## Problem 1. The state equation

**Lecturer:** Assume a model film of thickness $D$, made of a doped layer of width $xD$ in series with an undoped layer of width $(1-x)D$. The state $x$ lies in $[0,1]$, and voltage and current are related by

$$v=M(x)\,i,\qquad M(x)=R_{\rm on}x+R_{\rm off}(1-x),\tag{1}$$

with constants $0<R_{\rm on}<R_{\rm off}$. The front between the layers is assumed to move with velocity $\mu E f_p(x)$. Here $\mu$ is a constant dopant mobility, $E$ is the field in the doped layer, and

$$f_p(x)=1-(2x-1)^{2p}$$

is the Joglekar window, with $p$ a positive integer. Take $p=1$ unless stated otherwise. Positive current widens the doped layer. The current is bounded and piecewise continuous on each finite time interval, the signed charge is $q(t)=\int_0^t i\,dt'$, and $x(0)=x_0$. Find the equation for $x$ as a function of $q$.

### Solution

**Student:** The doped layer carries the voltage $R_{\rm on}xi$ over the width $xD$, so $E=R_{\rm on}i/D$, which I extend to $x=0$ by continuity. The window is $f_1=4x(1-x)$. Setting $D\,dx/dt=\mu Ef_1$ gives

$$\frac{dx}{dt}=\frac{4i}{Q_0}\,x(1-x),\qquad Q_0=\frac{D^2}{\mu R_{\rm on}},\tag{2}$$

where $Q_0$ is a charge. But I cannot divide by $i=dq/dt$ to eliminate time, because the current may vanish or reverse.

**Lecturer:** Argue in the other direction. Let $x(q)$ solve

$$\frac{dx}{dq}=\frac{4x(1-x)}{Q_0},\qquad x(q=0)=x_0.\tag{3}$$

By the chain rule, $x(q(t))$ then solves (2), whatever the sign of the current. Problems 2 and 3 show that (2) has no other solution with this initial value.

## Problem 2. The logistic law

**Lecturer:** For $0<x_0<1$, find the state after a charge $q$, and the charge needed to reach a given interior state.

### Solution

**Student:** Define the log-odds $y=\ln[x/(1-x)]$. Its derivative is

$$\frac{dy}{dx}=\frac1x+\frac1{1-x}=\frac1{x(1-x)},$$

so (2) becomes $dy/dt=4i/Q_0$. Integration gives $y=y(0)+4q/Q_0$, or

$$\boxed{\frac{x}{1-x}=\frac{x_0}{1-x_0}\,e^{4q/Q_0}}\tag{4}$$

Solving for the state and for the charge in turn,

$$x(q)=\frac{x_0e^{4q/Q_0}}{1-x_0+x_0e^{4q/Q_0}},\qquad q(x)=\frac{Q_0}{4}\ln\frac{x(1-x_0)}{x_0(1-x)}.\tag{5}$$

Surely a short strong pulse and a long weak one should act differently?

**Lecturer:** If they carry the same net charge, (5) gives them the same final state. That follows from the premise that the velocity is linear in the field. Each further charge $(Q_0/4)\ln10$ multiplies the odds $x/(1-x)$ by ten, wherever the state starts.

## Problem 3. The boundaries

**Lecturer:** Show that no finite charge takes an interior state to 0 or 1, and that a state placed exactly at 0 or 1 never leaves it.

### Solution

**Student:** For finite $q$ the right side of (4) is finite and positive, whereas $x=0$ needs zero odds and $x=1$ needs infinite odds. Yet I distrust this argument. We divided by $x(1-x)$, so we assumed that the state stays inside.

Nor is it enough that the window vanishes at the ends. The window $g=2\sqrt{x(1-x)}$ vanishes there too, but $x=\sin^2(q/Q_0)$ solves $dx/dq=g/Q_0$ for $0\le q\le\pi Q_0/2$. That state leaves 0 and arrives at 1 on a finite charge.

**Lecturer:** Then we need a proof without the division. Let $x(t)$ be any continuous solution of (2) on a finite time interval, and define

$$A(t)=\frac4{Q_0}\int_0^t i\,(1-x)\,dt',\qquad B(t)=\frac4{Q_0}\int_0^t i\,x\,dt'.$$

Both are finite, since their integrands are bounded. By (2), the products $xe^{-A}$ and $(1-x)e^{B}$ have zero time derivative wherever the current is continuous. Being continuous themselves, they are constant:

$$x(t)=x_0e^{A(t)},\qquad 1-x(t)=(1-x_0)e^{-B(t)}.\tag{6}$$

The exponentials are finite and positive. If $0<x_0<1$, both $x$ and $1-x$ stay positive, so the division was allowed and (5) is the unique solution. If $x_0=0$, the first equation gives $x(t)=0$. If $x_0=1$, the second gives $x(t)=1$. These two statements hold for either sign of the current, and they constitute **terminal-state locking**.

**Student:** Where does this proof break for my square root?

**Lecturer:** The integrands would contain $g/x$ and $g/(1-x)$, which are unbounded near 0 and 1 respectively. For the Joglekar windows the geometric sum gives

$$f_p(x)=4x(1-x)\sum_{k=0}^{p-1}(2x-1)^{2k}.$$

The sum lies between 1 and $p$ on $[0,1]$. Including it in the integrands leaves $A$ and $B$ finite, so (6) and the locking hold for every positive integer $p$.

## Problem 4. Returning from near a boundary

**Lecturer:** Drive an interior state with a charge $q>0$ and find the charge that restores $x_0$. Then add a rounding rule: the state is replaced by 1 as soon as $1-x\le\varepsilon$, where $0<\varepsilon<1-x_0$. Find the charge at which the cell locks.

### Solution

**Student:** After a large charge the window is close to zero. I would call that state locked already, without any rounding.

**Lecturer:** The small window slows the approach and the departure alike. A charge $-q$ multiplies the odds by $e^{-4q/Q_0}$ and cancels the factor in (4), so it restores $x_0$ for any finite $q$. Charge that barely changes $x$ is still recorded in $y$, and it has to be withdrawn before the state comes back.

**Student:** With rounding, I put $x=1-\varepsilon$ into (5) and obtain

$$q_\varepsilon=\frac{Q_0}{4}\ln\frac{(1-\varepsilon)(1-x_0)}{\varepsilon x_0}.\tag{7}$$

This charge is finite. Does that contradict Problem 3?

**Lecturer:** No, because the last step to 1 is made by the rounding rule and not by (2). From then on (6) applies with initial state 1, and no reverse current recovers the cell. Evolving $y$ by $dy/dt=4i/Q_0$, and reading out $x=1/(1+e^{-y})$ without feeding the rounded value back, keeps the return possible.

## Problem 5. Voltage and energy

**Lecturer:** Find the flux $\varphi=\int_0^t v\,dt'$ as a function of charge. Then find the energy supplied by a constant current $I>0$ in taking the state from $x_0$ to $1-x_0$, with $0<x_0<1/2$.

### Solution

**Student:** By (1), $d\varphi=[R_{\rm off}-(R_{\rm off}-R_{\rm on})x]\,dq$. In (5), the numerator of $x(q)$ is $Q_0/4$ times the derivative of the denominator, so

$$\varphi(q)=R_{\rm off}\,q-(R_{\rm off}-R_{\rm on})\frac{Q_0}{4}\ln\!\left(1-x_0+x_0e^{4q/Q_0}\right).\tag{8}$$

The swing to $1-x_0$ takes the charge

$$q_s=\frac{Q_0}{2}\ln\frac{1-x_0}{x_0}.$$

At this charge the argument of the logarithm in (8) is $(1-x_0)/x_0$, and the logarithm equals $2q_s/Q_0$. The energy is therefore

$$W=\int vI\,dt=I\varphi(q_s)=\tfrac12(R_{\rm on}+R_{\rm off})\,Iq_s.\tag{9}$$

But a voltage source might defeat Problem 3. The resistance falls as $x$ grows, so the current rises and drives the state faster.

**Lecturer:** The resistance cannot fall below $R_{\rm on}$, so $|i|\le|v|/R_{\rm on}$. A bounded voltage passes a finite charge in a finite time, and the boundary remains out of reach.

## Problem 6. A TiO₂ cell under constant current

**Lecturer:** Describe a TiO₂ cell by this model, with $x_0$ = 0.1 and a constant current $I$ = 0.05 mA. Assume $D$ = 10 nm, $\mu$ = 10⁻¹⁰ cm²/(V s), $R_{\rm on}$ = 100 Ω and $R_{\rm off}$ = 10000 Ω. The results rest on these assumed parameters and belong to the model cell. Find the state and the voltage against time, the time and energy for the swing to $1-x_0$, and the time at which the cell locks under rounding with an assumed $\varepsilon$ = 10⁻⁶.

### Solution

**Student:** Equation (2) gives $Q_0$ = 1.00 × 10⁻⁴ C. With $q=It$, the time constant is $\tau=Q_0/(4I)$ = 0.500 s, and (5) becomes

$$x(t)=\frac1{1+\dfrac{1-x_0}{x_0}\,e^{-t/\tau}},\qquad v(t)=I\,M(x(t)).$$

| $t$ (s) | $x$ | $v$ (mV) |
|---|---|---|
| 0 | 0.1000 | 450.5 |
| 1 | 0.4509 | 276.8 |
| 2 | 0.8585 | 75.0 |
| 3 | 0.9782 | 15.8 |
| 4 | 0.9970 | 6.5 |

The state moves fastest at $x=1/2$, where the window has its maximum. It passes there at $t=\tau\ln[(1-x_0)/x_0]$ = 1.10 s. It reaches $1-x_0$ = 0.9 at twice that time, $q_s/I$ = 2.20 s, and (9) gives $W$ = 2.77 × 10⁻⁵ J.

Without a window, the state would reach 1 at $(1-x_0)Q_0/I$ = 1.80 s. At that moment ours is at 0.803, and it never arrives. How can this cell have a switching time?

**Lecturer:** A switching time needs a threshold short of the boundary, such as the $1-x_0$ you just used. For a threshold tied to a length, take the film to be rutile with its $c$ axis along the thickness. The compiled lattice constant is $c$ = 2.95889 Å (295 K; Burdett 1987). The undoped layer has shrunk to one lattice constant when $x=1-c/D$ = 0.970, and (5) puts this at

$$t_c=\tau\ln\frac{(D-c)(1-x_0)}{c\,x_0},$$

which is 2.84 s. Reversing the current for the same time restores $x_0$.

The state $x(t)$ follows an S-shaped curve that flattens below 1, while the state without a window rises linearly and reaches 1 at 1.80 s, where we stop it. Both curves start from $x_0$ = 0.1 under $I$ = 0.05 mA. Because of the flattening, the switching time depends on the threshold: raising it from $1-x_0$ = 0.9 to $1-c/D$ = 0.970 moves the crossing from 2.20 s to 2.84 s.

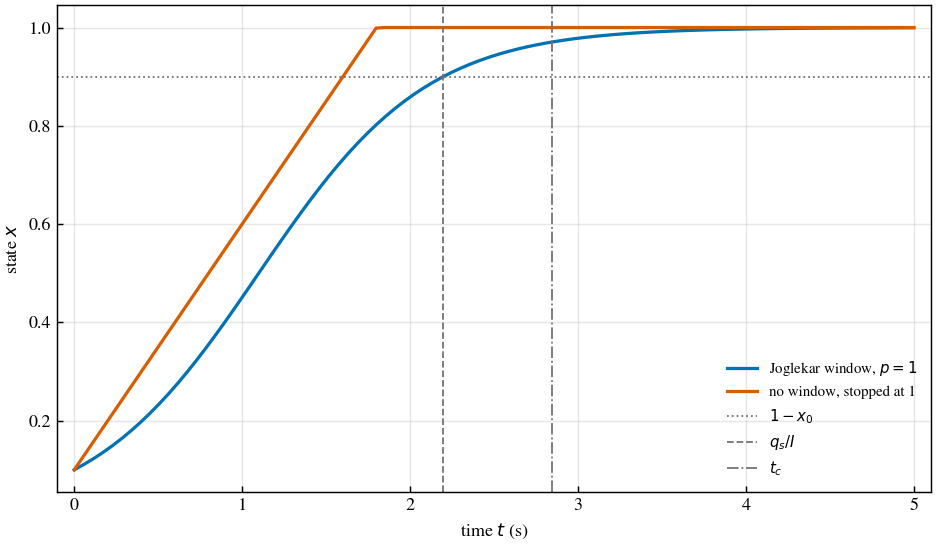

**Student:** With the rounding rule, (7) gives locking at $q_\varepsilon/I$ = 8.01 s. Without it, the voltage decreases towards $IR_{\rm on}$ = 5 mV and stays above that value at every finite time, so the cell remains recoverable.

**Lecturer:** By (6), the same cell prepared at $x_0=0$ would hold $v=IR_{\rm off}$ = 500 mV for as long as the current flows. Prepared at $x_0=1$, it would keep the resistance $R_{\rm on}$ under either direction of the current.